**Problem.** The Pandya relation

$$E_J(j_1j_2^{-1})=-\sum_{J'}[J']\begin{Bmatrix}j_1&j_2&J\\ j_1&j_2&J'\end{Bmatrix}E_{J'}(j_1j_2)\tag{1}$$

with $[j]=2j+1$ gives particle-hole energies, apart from single-particle terms. Reading them as levels assumes that the hole has a definite $j_2$. Locate this assumption, derive the first correction, and evaluate it for models of Cu⁺ $3d^94s$ ($\ell=2$) and Na⁺ $2p^53s$ ($\ell=1$).

**Premises.** Take one configuration $\ell^{4\ell+1}s$ with fixed radial functions, and $\hbar=1$. Index 1 labels the $s$ shell, index 2 the $\ell$ shell. The parameters are the spin-orbit constant $\zeta>0$, the direct Slater integral $F^0$ and the exchange energy $\mathcal K=G^\ell/(2\ell+1)>0$. Repulsion within the $\ell$ shell adds a constant, since one hole forms a single $LS$ term.

**(a) Where the assumption enters**

With shell occupations $n_1,n_2$ and spins $\mathbf S_1,\mathbf S_2$,

$$H=\zeta\sum_i\boldsymbol\ell_i\cdot\mathbf s_i+\left(F^0-\tfrac12\mathcal K\right)n_1n_2-2\mathcal K\,\mathbf S_1\cdot\mathbf S_2 .$$

Conjugating the $\ell$ shell, $a^\dagger_{jm}\to(-1)^{j-m}a_{j,-m}$, multiplies a one-body tensor of spin rank $\kappa$ and orbital rank $k$, not both zero, by $(-1)^{\kappa+k+1}$. The spin-orbit term ($\kappa=k=1$) changes sign, $\mathbf S_2$ ($\kappa=1$, $k=0$) does not, and $n_2\to4\ell+2-n_2$. For one electron and one hole, up to a constant,

$$H=-\zeta\,\boldsymbol\ell\cdot\mathbf s_2-F^0+2\mathcal KP,\qquad P=\tfrac14-\mathbf s_1\cdot\mathbf s_2,$$

where $P$ projects on the spin singlet.

Within $j_2=\ell\pm\frac12$, the projection theorem replaces $\mathbf s_2$ by $\pm\mathbf j_2/(2\ell+1)$. Then $\langle P\rangle=0$ for $J=\ell\pm1$, while for $J=\ell$ it equals

$$w_+=\frac{\ell+1}{2\ell+1},\qquad w_-=\frac{\ell}{2\ell+1}.$$

Inserting the two-electron energies $F^0-\mathcal K+2\mathcal K\langle P\rangle$ in (1) returns $-F^0+2\mathcal K\langle P\rangle$, the diagonal elements of the particle-hole interaction. The assumption enters in treating these as eigenvalues, which discards the elements of $\mathbf s_2$ between the two values of $j_2$.

**(b) First correction**

$H$ conserves $J$. The levels $J=\ell\pm1$ occur once each and are unshifted. In the two-state space $J=\ell$, $P$ has rank one, so its off-diagonal element is $\sqrt{w_+w_-}$, with the phase chosen positive. Measured from $-F^0$,

$$H_{J=\ell}=\begin{pmatrix}-\frac{\ell}{2}\zeta+2\mathcal Kw_+&2\mathcal K\sqrt{w_+w_-}\\ 2\mathcal K\sqrt{w_+w_-}&\frac{\ell+1}{2}\zeta+2\mathcal Kw_-\end{pmatrix}.$$

Define $\Delta=(2\ell+1)\zeta/2$, $x=2\mathcal K/\Delta$ and $b=1/(2\ell+1)$. The diagonal elements differ by $\Delta(1-bx)$, the eigenvalues by $\Delta\sqrt{1-2bx+x^2}$. The trace is fixed, so for $bx<1$ the $j_2=\ell+\frac12$ level falls and its partner rises by

$$\delta=\frac\Delta2\left[\sqrt{1-2bx+x^2}-(1-bx)\right].\tag{2}$$

Each eigenstate contains the other $j_2$ with weight

$$W=\frac12\left[1-\frac{1-bx}{\sqrt{1-2bx+x^2}}\right].$$

Expanding (2) in $x$ gives the first correction:

$$\boxed{\delta^{(2)}=\frac{\Delta}{4}(1-b^2)x^2=\frac{8\ell(\ell+1)}{(2\ell+1)^3}\,\frac{\mathcal K^2}{\zeta}}$$

The branch points $x=b\pm i\sqrt{1-b^2}$ have modulus 1, so the series converges for $x<1$ and diverges for $x>1$.

**(c) Size**

Assume $\zeta$ = 0.1 eV and $\mathcal K$ = 0.2 eV for both model ions. The results belong to these models.

| Quantity | $d^9s$ (Cu⁺ model) | $p^5s$ (Na⁺ model) |
|---|---|---|
| $x$ | 1.60 | 2.67 |
| $bx$ | 0.320 | 0.889 |
| Pandya splitting $2\mathcal Kw_+$ of the $j_2=\ell+\frac12$ doublet (meV) | 240 | 267 |
| $\delta^{(2)}$ (meV) | 154 | 237 |
| $\delta$ (meV) | 129 | 180 |
| $W$ | 0.301 | 0.478 |

Both models have $bx<1$ and $x>1$: equation (2) applies, but its series diverges. The term $\delta^{(2)}$ overestimates the shift by 19% for $d^9s$ and 31% for $p^5s$. By (2), mixing of $j_2$ removes more than half of the Pandya splitting: 54% and 68%, respectively.

The step from the full shift (2) to its leading term $\delta^{(2)}$ is shown for both configurations, with $\zeta$ = 0.1 eV held fixed and $x$ varied through $\mathcal K$. The two stay close for $x<1$, but at larger $x$ the full shift grows almost linearly while $\delta^{(2)}$ remains quadratic. The model ions, marked at $x$ = 1.60 and 2.67, both lie where $\delta^{(2)}$ is too large.

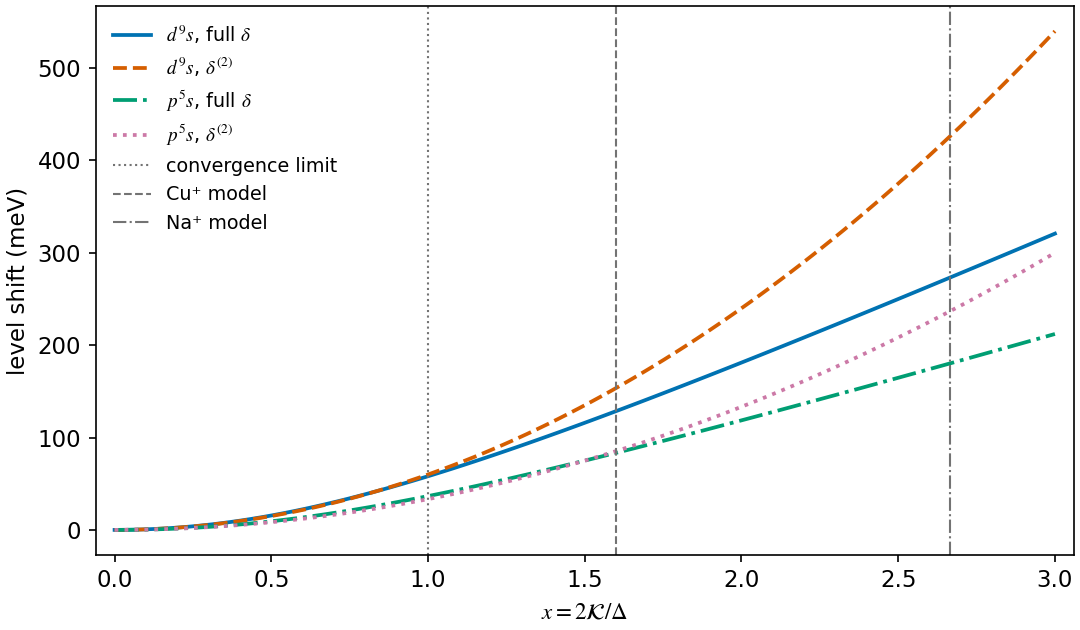

